SIDE WALL OF A METALLIC CURRENT DOMAIN: SOLUTION KEY

Problem

A model switching-oxide film lies on a substrate held at T0. Two electrodes a distance L apart carry the voltage V. A metallic domain runs from one electrode to the other, and its side wall is parallel to the field. Find the field at which the wall stands still, and its velocity at other fields. Solve first the case in which the switching temperature Tc lies one fifth of the way up from the cold plateau temperature Ti to the hot one, Tm.

Premises and conventions

• The conductivity is σi for T < Tc and σm > σi for T > Tc, with T0 < Tc. There is no hysteresis and no latent heat.
• The thermal conductivity K and the heat capacity per volume c are the same constants in both states.
• T is uniform through the film thickness and along the field. It varies along x, normal to the wall.
• The film loses the power H(T − T0) per volume to the substrate, with H constant.
• The metal lies on the left, the insulator on the right, and both regions extend far from the wall. A velocity v > 0 means that the metal grows.

(a) Heat equation and plateaus

The field E = V/L is uniform and parallel to the wall. It is curl-free, and the current density σE has no divergence, because σ varies only across the field. Both sides therefore have the same E, and

c ∂T/∂t = K ∂²T/∂x² + σ(T)E² − H(T − T0).

Far from the wall, heating balances cooling:

Ti = T0 + σi E²/H,  Tm = T0 + σm E²/H.

Both states are present if Ti < Tc < Tm. Define

z = (Tm − Tc)/(Tm − Ti),  so that 0 < z < 1.

For a wall of constant velocity, use the scaled quantities

ℓ = √(K/H),  ξ = (x − vt)/ℓ,  w = cv/√(KH),  θ = (T − Ti)/(Tm − Ti).

The heat equation becomes

θ″ + wθ′ − θ + S = 0,

with S = 1 in the metal (ξ < 0) and S = 0 in the insulator (ξ > 0). The wall, at ξ = 0, has T = Tc and hence θ = 1 − z.

(b) Smallest model: one mode on each side, z = 4/5

On either side, the deviation from the plateau is a sum of exponentials exp(kξ) with

k² + wk − 1 = 0.

The product of the two roots is −1, so one is positive and one negative. Call them p and −q. Their product and sum give

pq = 1,  w = q − p.

The deviation must vanish far from the wall. This leaves the mode exp(pξ) in the metal and exp(−qξ) in the insulator. With θ = 1/5 at the wall,

metal: θ = 1 − (4/5) exp(pξ)
insulator: θ = (1/5) exp(−qξ).

The heat flux is continuous, so θ′ is continuous at ξ = 0:

(4/5)p = (1/5)q,  hence q = 4p.

Together with pq = 1 this gives

p = 1/2,  q = 2,  w = 3/2.

The profile falls steadily from 1 to 0. It therefore crosses Tc once, at the wall, as the choice of S requires. The velocity is v = (3/2)√(KH)/c, and the metal grows.

(c) General position of Tc

For any z between 0 and 1 the amplitudes are z in the metal and 1 − z in the insulator. Continuity of θ′ reads zp = (1 − z)q. With pq = 1,

q = √[z/(1 − z)],  p = √[(1 − z)/z].

Then w = q − p gives

v = √(KH) (2z − 1) / {c √[z(1 − z)]}.

Comparison with (b): for z = 4/5 the numerator 2z − 1 is 3/5 and the root √[z(1 − z)] is 2/5. Their ratio is 3/2, the value of the two-mode model.

(d) Coexistence field

The definition of z is equivalent to Tc = (1 − z)Tm + zTi. Inserting the plateaus from (a) gives

E² = H(Tc − T0) / [(1 − z)σm + zσi].

The wall is stationary when z = 1/2, that is, when Tc is midway between the plateaus:

Es² = 2H(Tc − T0)/(σi + σm).

Since σm > σi, the denominator in the expression for E² falls as z rises, so z increases with E. The metal grows for E > Es and shrinks for E < Es, within the range of fields where both states are present.

(e) Numbers for the model film

The substrate is at T0 = 320 K. The film parameters are assumed:

Tc = 340 K
σi = 10³ S/m
σm = 10⁵ S/m
H = 10¹⁴ W/(m³ K)
K = 5 W/(m K)
c = 3 × 10⁶ J/(m³ K)

They give the length ℓ = 224 nm and the velocity unit √(KH)/c = 7.45 m/s. Both states are present for fields between 1.41 × 10⁵ V/m and 1.41 × 10⁶ V/m. Three fields in this range show the three kinds of motion.

Metal shrinks, z = 1/5:
E = 1.58 × 10⁵ V/m, Ti = 320.2 K, Tm = 344.9 K, v = −11.2 m/s

Wall stationary, z = 1/2:
E = Es = 1.99 × 10⁵ V/m, Ti = 320.4 K, Tm = 359.6 K, v = 0

Metal grows, z = 4/5:
E = 3.10 × 10⁵ V/m, Ti = 321.0 K, Tm = 416.2 K, v = 11.2 m/s

The first and last velocities are opposite because exchanging z and 1 − z reverses the sign of w. These values belong to the model film with the assumed parameters.

The field E is varied in the plot of the wall velocity v, with T0 = 320 K and the film parameters held at the values listed above. The velocity rises with E and changes sign at Es, and the curve is steeper below Es than above it.

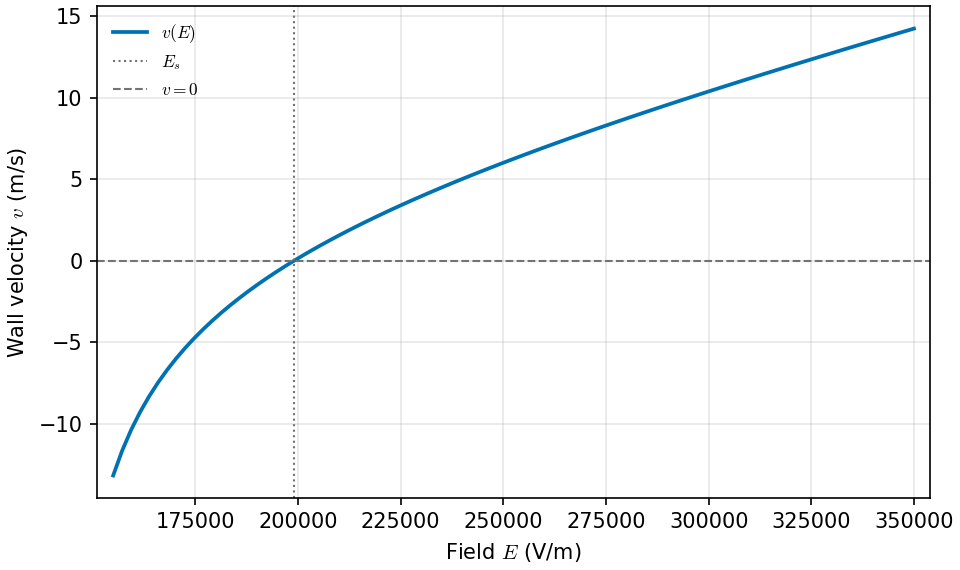

(f) Comparison with the balance for any σ(T)

Let σ(T) now be any bounded, piecewise continuous function for which a steadily moving wall joins two plateaus Ti and Tm. Write

f(T) = σ(T)E² − H(T − T0),  u = x − vt.

The wall obeys K T″ + cvT′ + f(T) = 0, where primes now denote derivatives with respect to u. Multiply by T′ and integrate over all u. If T′ vanishes at both ends and its square is integrable, the conduction term drops out:

cv ∫ (T′)² du = ∫ f(T) dT,  with T running from Ti to Tm on the right.

A wall with Ti ≠ Tm has a positive integral on the left. It is therefore stationary if and only if the integral of f on the right is zero.

For the two-level conductivity, the scaled form of this balance is w ∫ (θ′)² dξ = ∫ (S − θ) dθ. The profile from (c) gives

∫ (θ′)² dξ = √[z(1 − z)]/2
∫ (S − θ) dθ = (2z − 1)/2.

Their quotient is again w = (2z − 1)/√[z(1 − z)]. For z = 4/5 the two integrals are 1/5 and 3/10, and w = 3/2, as in (b).

Answer

Es² = 2H(Tc − T0)/(σi + σm)

v = √(KH) (2z − 1) / {c √[z(1 − z)]},  z = (Tm − Tc)/(Tm − Ti)